# Bias of the logarithmic exposure estimator for one-bit pixels

A one-bit photon-counting pixel compares its collected charge with a threshold and reports 1 if at least one photoelectron arrived, and 0 otherwise. The exposure $H$ is the mean number of photoelectrons per bit sample. A record consists of $M$ such samples, taken over neighbouring pixels, successive exposures or both. The fraction of samples that read 1 is the bit density $D$, and the exposure is estimated by

$$\hat H=-\ln(1-D).$$

The model rests on four premises:

- Photoelectron numbers follow a Poisson law.
- All $M$ samples share the same $H>0$.
- The samples are independent.
- The comparator makes no errors, and dark counts are absent.

The following abbreviations are used throughout:

$$q=e^{-H},\qquad p=1-q,\qquad w=\frac{p}{q}=e^{H}-1 .$$

The number of unset bits is $N=M(1-D)$, so that $\hat H=-\ln(N/M)$. The symbol $O(M^{-k})$ refers to growing $M$ at fixed $H$.

## Problem 1: The statistics of the unset bits

Find the distribution of $N$. Then find the second, third and fourth moments of the relative deviation

$$u=\frac{N-Mq}{Mq}.$$

Show also that $\hat H$ is the maximum-likelihood estimate when $1\le N\le M-1$.

### Solution

The Poisson probability of zero photoelectrons is $e^{-H}=q$. Each bit is therefore unset with probability $q$ and set with probability $p$. Because the samples are independent, $N$ is binomial:

$$P(N=n)=\binom{M}{n}q^{n}p^{M-n}.$$

Write $N$ as a sum of $M$ indicators $X_i$, with $X_i=1$ for an unset bit. The centred indicator $X_i-q$ equals $p$ with probability $q$, and $-q$ with probability $p$. Its moments are

$$E(X_i-q)^2=pq,\qquad E(X_i-q)^3=pq(p-q),\qquad E(X_i-q)^4=pq(1-3pq).$$

In the second and third moments of the sum, all cross terms contain a factor of zero mean, so these moments are $M$ times the single-bit values. In the fourth moment, products of two squares survive and contribute $3M(M-1)p^2q^2$. Division by the matching power of $Mq$, together with $1/q=1+w$ and $(p-q)/q=w-1$, gives

$$E[u]=0,\qquad E[u^2]=\frac{w}{M},\qquad E[u^3]=\frac{w(w-1)}{M^2},$$

$$E[u^4]=\frac{3w^2}{M^2}+\frac{w(w^2-4w+1)}{M^3}.$$

The second moment carries the essential physics. The relative noise of the unset count grows with $e^H-1$, because a brighter exposure leaves fewer unset bits to count.

For the likelihood, take the logarithm of the binomial probability and differentiate with respect to $q$:

$$\frac{N}{q}-\frac{M-N}{1-q}=0\quad\Rightarrow\quad q=\frac{N}{M}.$$

The derivative falls as $q$ grows, so this point is a maximum. Since $H=-\ln q$, the corresponding exposure is $-\ln(N/M)=\hat H$.

## Problem 2: The saturated record

Find the probability that all $M$ bits are set. What does this event do to the mean of $\hat H$, and how many bits keep its probability at or below a limit $\varepsilon$, with $0<\varepsilon<1$?

### Solution

All bits are set when $N=0$, which has probability

$$P_0=p^M=(1-e^{-H})^M .$$

At $N=0$ the estimator is $-\ln 0=+\infty$. Since $P_0>0$ for every finite $M$, the mean of $\hat H$ over all records is infinite, however small $P_0$ may be. A finite bias therefore requires a rule for saturated records. The rule adopted here is to flag and exclude them. Bias and variance are then defined by the conditional law given $N\ge1$:

$$B=E[\hat H\mid N\ge1]-H,\qquad V=\operatorname{Var}[\hat H\mid N\ge1].$$

Both are finite sums. For any function $g$,

$$E[g(N)\mid N\ge1]=\frac{1}{1-P_0}\sum_{n=1}^{M}\binom{M}{n}q^np^{M-n}g(n).$$

The requirement $p^M\le\varepsilon$ is solved by taking logarithms. Division by the negative number $\ln p$ reverses the inequality:

$$M\ge\frac{\ln\varepsilon}{\ln(1-e^{-H})}.$$

A simpler bound shows which quantity controls saturation. From $\ln(1-q)\le-q$ it follows that

$$P_0\le e^{-Mq}.$$

The exponent $Mq$ is the expected number of unset bits. At fixed $H$, the saturation probability thus falls exponentially with $M$, whereas the moments in Problem 1 fall as powers of $M$.

## Problem 3: The leading bias

Show that

$$B=\frac{e^H-1}{2M}+O(M^{-2}).$$

Include the effect of excluding saturated records.

### Solution

The definition of $u$ gives $N/M=q(1+u)$, and hence

$$\hat H-H=-\ln(1+u).$$

Split the records at $u=-1/2$, where the unset count is half its expected value.

**Records with $u\ge-1/2$.** Taylor's theorem gives

$$-\ln(1+u)=-u+\frac{u^2}{2}-\frac{u^3}{3}+R,\qquad 0\le R\le4u^4 .$$

The bound on $R$ follows from the fourth derivative $6/(1+\xi)^4$, with $\xi$ between 0 and $u$, so that $1+\xi\ge1/2$.

**Records with $u<-1/2$.** Hoeffding's inequality for independent bounded variables gives

$$P(u<-1/2)\le e^{-Mq^2/2}.$$

For $N\ge1$ the logarithmic error in this region lies between 0 and $\ln M$. The cubic polynomial above is smaller than 2 in magnitude there, since $|u|\le1$. Replacing the logarithm by the polynomial in this region therefore changes the mean by at most $(\ln M+2)e^{-Mq^2/2}$, which falls faster than any power of $M$.

The saturated records belong to this second region. Excluding them, and dividing by $1-P_0$, also makes changes that fall faster than any power of $M$. The moments of Problem 1 can now be inserted:

$$B=\frac12E[u^2]-\frac13E[u^3]+O(E[u^4])+\cdots=\frac{w}{2M}+O(M^{-2}),$$

where the dots stand for the exponentially small changes. With $w=e^H-1$ this is the stated result.

The sign comes from the curvature of the logarithm. A deficit of unset bits raises $\hat H$ by more than an equal surplus lowers it, so symmetric fluctuations of the count leave a positive mean error.

**Numerical check.** For $M$ equal to 400 and $H$ equal to 1, the formula gives a bias of 0.00215. The finite sum of Problem 2 gives 0.00216.

## Problem 4: The leading variance

Show that $V=(e^H-1)/M$ to leading order, and relate the bias to the standard deviation.

### Solution

For $u\ge-1/2$, use a shorter Taylor expansion:

$$\hat H-H=-u+S,\qquad 0\le S\le2u^2 .$$

Squaring gives $(\hat H-H)^2=u^2-2uS+S^2$. The mean of the first term is $w/M$. The others are bounded with the Cauchy–Schwarz inequality:

$$E|2uS|\le4E|u|^3\le4\sqrt{E[u^2]\,E[u^4]}=O(M^{-3/2}),\qquad E[S^2]\le4E[u^4]=O(M^{-2}).$$

The region $u<-1/2$ contributes at most terms of order $(\ln M)^2e^{-Mq^2/2}$. The square of the bias, which must be subtracted to obtain the variance, is $O(M^{-2})$. Hence

$$V=\frac{e^H-1}{M}+O(M^{-3/2}).$$

For the numerical check of Problem 3, this formula gives 0.00430 and the finite sum gives 0.00433.

Comparison with Problem 3 shows that, to leading order,

$$B=\frac V2,\qquad \frac{B}{\sqrt V}=\frac{\sqrt V}{2}=\frac12\sqrt{\frac{e^H-1}{M}} .$$

In a single record, the bias is thus a fraction $\sqrt V/2$ of the random spread. This fraction falls as $M^{-1/2}$.

## Problem 5: Averaging, pooling and correcting

A sensor delivers $G$ independent records of $M$ bits each at the same exposure.

1. Compare the average of the $G$ logarithmic estimates with one estimate from all $GM$ bits.
2. Find a correction, computed from a single record, that removes the leading bias.

Saturated records are excluded as before.

### Solution

**Part 1.** Averaging leaves the mean of the estimate unchanged and divides its variance by $G$. Pooling the bits before taking the logarithm replaces $M$ by $GM$ in both results. To leading order:

| Processing | Bias | Variance |
|---|---|---|
| Average of $G$ logarithms | $w/(2M)$ | $w/(GM)$ |
| Logarithm of pooled bits | $w/(2GM)$ | $w/(GM)$ |

The two methods have the same leading variance, but pooling divides the leading bias by $G$. For averaged logarithms, bias and standard error are equal when

$$\frac{w}{2M}=\sqrt{\frac{w}{GM}}\quad\Rightarrow\quad G=\frac{4M}{w}=\frac{4M}{e^H-1}.$$

Beyond this number of records, the leading bias exceeds the leading standard error of the average.

**Part 2.** The unknown $w=p/q$ can be estimated by $D/(1-D)$. This suggests

$$\hat H_c=-\ln(1-D)-\frac{D}{2M(1-D)} .$$

To find the mean of the correction, write

$$\frac{D}{1-D}=\frac{1}{1-D}-1=\frac{1+w}{1+u}-1,\qquad \frac1{1+u}=1-u+\frac{u^2}{1+u}.$$

For $u\ge-1/2$ the last term is at most $2u^2$, whose mean is $O(M^{-1})$. For $u<-1/2$ and $N\ge1$, the ratio $1/(1-D)=M/N$ is at most $M$, and it is multiplied by an exponentially small probability. Therefore

$$E\!\left[\frac{D}{1-D}\,\middle|\,N\ge1\right]=w+O(M^{-1}).$$

After division by $2M$, the correction has mean $w/(2M)+O(M^{-2})$. It cancels the leading bias and leaves a remainder of $O(M^{-2})$. In the numerical check of Problem 3, the remaining bias is −3.38 × 10⁻⁶, which is less than one hundredth of the uncorrected bias in magnitude.

## Problem 6: A short record at high exposure

Apply the results to records of 100 bits at $H$ equal to 3.

1. Find the expected number of unset bits and the saturation probability.
2. Compare the leading bias and variance with the finite sums.
3. Find the effect of assigning a finite estimate to saturated records.
4. Evaluate the remedies of Problem 5 for $G$ equal to 4, and find the record length that limits the saturation probability to 10⁻⁶.

### Solution

**Part 1.** The expected number of unset bits is $Me^{-H}$, which is 4.98. The exposure is thus inferred from a handful of zeros. The saturation probability is

$$P_0=(1-e^{-H})^M,$$

with the value 0.605 percent. On average, one record in 165 is saturated.

**Part 2.** The leading formulas and the sums over $n=1,\ldots,M$ give:

| Quantity | Leading formula | Finite sum, given $N\ge1$ |
|---|---:|---:|
| Bias $B$ | 0.0954 | 0.101 |
| Variance $V$ | 0.191 | 0.246 |
| Standard deviation $\sqrt V$ | 0.437 | 0.496 |

The leading bias lies 5.75 percent below the finite sum, and the leading variance lies 22.4 percent below it. In this setting the bias formula is closer to its sum than the variance formula is. A noise budget based on $(e^H-1)/M$ would understate the spread of the unsaturated estimates.

The bias $B$ is plotted against the exposure $H$ for records of 100 bits, from the leading formula and from the finite sum with saturated records excluded. The finite sum rises slightly above the leading formula around the marked exposure of this problem, then turns over and becomes negative, while the leading formula keeps growing. The close agreement in the table therefore does not carry over to brighter exposures at this record length.

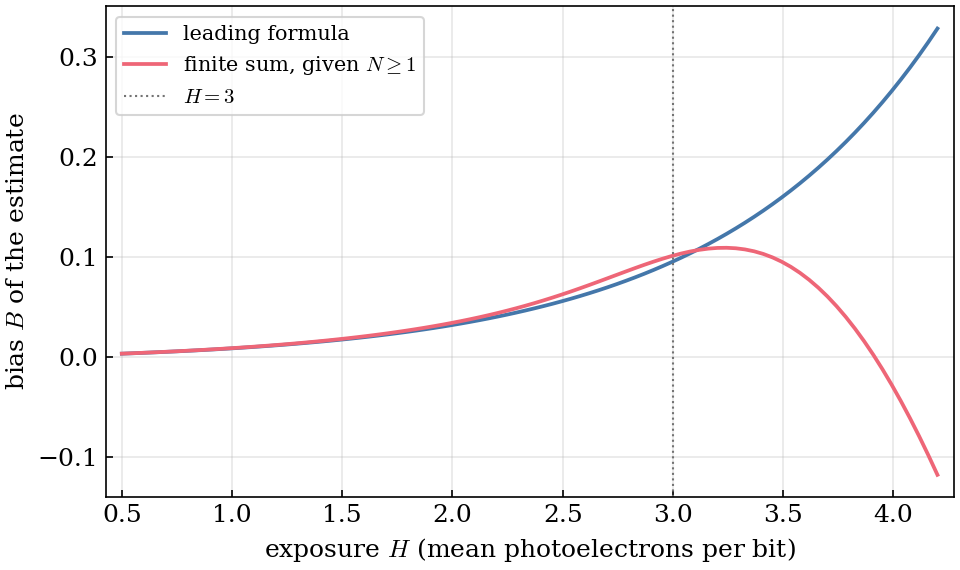

**Part 3.** Suppose that a saturated record is kept and its unset count is replaced by an assumed value $c_0$ of 0.5. Its estimate is then $\ln(M/c_0)$, which is 5.30. The mean over all records becomes finite:

$$E[\hat H_{\rm sub}]=(1-P_0)(H+B)+P_0\ln\frac{M}{c_0}.$$

The bias under this rule is 0.115, compared with 0.101 when saturated records are excluded. The difference arises because the substituted estimate is higher than the mean of the unsaturated ones. A quoted bias at this exposure must therefore be accompanied by the rule used for saturation.

**Part 4.** Averaging 4 unsaturated logarithmic estimates leaves the bias at 0.101. Pooling all 400 bits first reduces it to 0.0249, and the probability that the pooled record is saturated is 1.34 × 10⁻⁹.

For averaged logarithms, the leading formulas place the equality of bias and standard error at $G=4M/(e^H-1)$, which is 21.0. With the finite-sum values, the condition $B=\sqrt{V/G}$ gives $G=V/B^2$, which is 24.0.

If a single record must be used, the correction of Problem 5 changes the bias from 0.101 to −0.0220. The remainder is negative and smaller in magnitude than the original bias. It does not vanish, because the correction cancels the leading term in $1/M$ and leaves higher ones.

Finally, the inequality of Problem 2 gives the record length for the required saturation limit. The smallest whole number of bits is 271. At that length the leading bias is $(e^H-1)/(2M)$ with the new $M$, or 0.0352. Lengthening the record thus lowers the leading bias in proportion to $1/M$, while the saturation probability falls exponentially.